# Does the stored charge sit in a sheet?

I treat a carbon-doped GaN layer of thickness $d_C=$ 1 µm above a blocking layer of thickness $d_b=$ 3 µm. The redistribution time I want to test is

$$\tau_0=\frac{\varepsilon}{q\mu_p p}\left(1+\frac{d_C}{d_b}\right),\qquad p=\frac{N_V}{g}\,\frac{N_A-N_D}{N_D}\,e^{-E_A/kT}.$$

The assumption I question is that the charge left at the lower edge of the carbon-doped layer has no thickness.

## Premises

Acceptors of density $N_A$ lie $E_A$ above the valence band edge, and donors of density $N_D<N_A$ are fully ionised. Holes have mobility $\mu_p$ and are non-degenerate, with effective density of states $N_V$. Electrons are ignored, and $g$ is the acceptor degeneracy factor. Neutrality then reads

$$\frac{N_A}{1+g(p/N_V)e^{E_A/kT}}=N_D+p .$$

For $p\ll N_D$ and $p\ll N_A-N_D$ this gives the $p$ above.

Both layers have permittivity $\varepsilon$. The top contact exchanges holes freely with the carbon-doped layer, and the blocking layer carries no conduction current. At $t=0$ I step the bottom electrode to $+V$ relative to the top, with no stored charge beforehand. Holes drift upward and leave a negative charge $-Q$ per area at the lower edge.

I keep $p$ constant in the neutral part, neglect diffusion, and let the acceptor occupancy follow without delay, with an abrupt edge to the depleted region.

## Where the sheet enters

Let $F$ be the upward field in the neutral part and $\sigma=q\mu_p p$. Gauss's law gives $F+Q/\varepsilon$ in the blocking layer, and hole drift gives $\dot Q=\sigma F$. If $Q$ is a sheet, the voltage is

$$V=F(d_C+d_b)+\frac{Q}{\varepsilon}d_b .$$

Eliminating $F$,

$$\dot Q=\frac{\sigma}{d_C+d_b}\left(V-\frac{Qd_b}{\varepsilon}\right),$$

which relaxes exponentially with $\tau_0$. The sheet enters through the voltage sum: it gives the stored charge no thickness over which the field could rise.

## Giving the charge a width

The negative charge consists of ionised acceptors, partly balanced by donors. Its density is $-q(N_A-N_D)$, so it fills a width

$$w=\frac{Q}{q(N_A-N_D)} .$$

Across this width the field rises linearly from $F$ to $F+Q/\varepsilon$, which adds $Qw/(2\varepsilon)$ to the voltage:

$$V=F(d_C+d_b)+\frac{Q}{\varepsilon}\left(d_b+\frac{w}{2}\right).$$

With $y=w/d_b$ and

$$\lambda=\frac{\varepsilon V}{q(N_A-N_D)d_b^2},$$

the drift equation becomes

$$\tau_0\,\dot y=\lambda-y-\frac{y^2}{2}.$$

The end state is $y_f=\sqrt{1+2\lambda}-1$, provided $y_fd_b<d_C$. Linearising about it gives a decay rate $(1+y_f)/\tau_0$, hence the late-time constant

$$\tau=\frac{\tau_0}{\sqrt{1+2\lambda}}=\tau_0\left(1-\lambda+\dots\right).$$

The first correction is therefore $-\lambda\tau_0$. The wider the charge region, the more voltage each further increment of charge takes up, and the faster the remaining field decays.

## The 1/e time shifts less

The transient is no longer a single exponential, so I must say which time I read. Let $f=F(t)/F(0)$. Since $f=(\lambda-y-y^2/2)/\lambda$, I have $1+y=\sqrt{1+2\lambda(1-f)}$, and the time for the field to fall to $1/e$ of its initial value is

$$t_{1/e}=\tau_0\int_{1/e}^{1}\frac{df}{f\sqrt{1+2\lambda(1-f)}}=\tau_0\left(1-\frac{\lambda}{e}+\dots\right).$$

Its first correction is $1/e$ times that of the late-time constant, because the charge region starts with zero width.

The late-time constant falls further below the sheet value $\tau_0$ than the $1/e$ time does, and its first correction departs sooner from the full width model. Both times are plotted relative to $\tau_0$ against $\lambda$, each with its first correction. The two straight lines lie below their full curves, so the first correction overstates the shift in both readings.

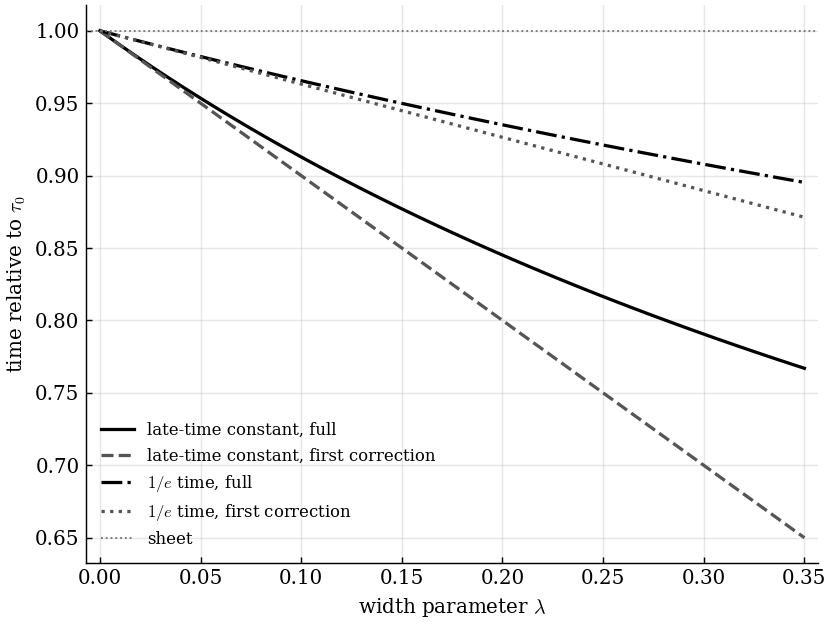

## Size in this stack

I use a model layer with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| $T$ | 300 K |
| $V$ | 300 V |
| $\varepsilon/\varepsilon_0$ | 9 |
| $N_A$ | 10¹⁸ cm⁻³ |
| $N_D$ | 6 × 10¹⁷ cm⁻³ |
| $E_A$ | 0.9 eV |
| $N_V$ | 5 × 10¹⁹ cm⁻³ |
| $g$ | 4 |
| $\mu_p$ | 10 cm²/(V s) |

They give $p=$ 6330 cm⁻³, which meets both conditions on $p$, and $\tau_0=$ 105 s.

The width parameter is $\lambda=$ 0.0414. The charge region ends at a width of 0.122 µm, inside the carbon-doped layer.

| Reading | First correction | Full width model |
|---|---|---|
| Late-time constant | −4.14 % | −3.90 % |
| $1/e$ time | −1.52 % | −1.48 % |

The late-time constant becomes 101 s. For this model the sheet assumption shifts it by less than a twentieth of $\tau_0$. At fixed doping and thickness the first correction, relative to $\tau_0$, grows in proportion to $V$; at fixed $V$ and thickness it grows as $1/(N_A-N_D)$ when $N_D$ approaches $N_A$.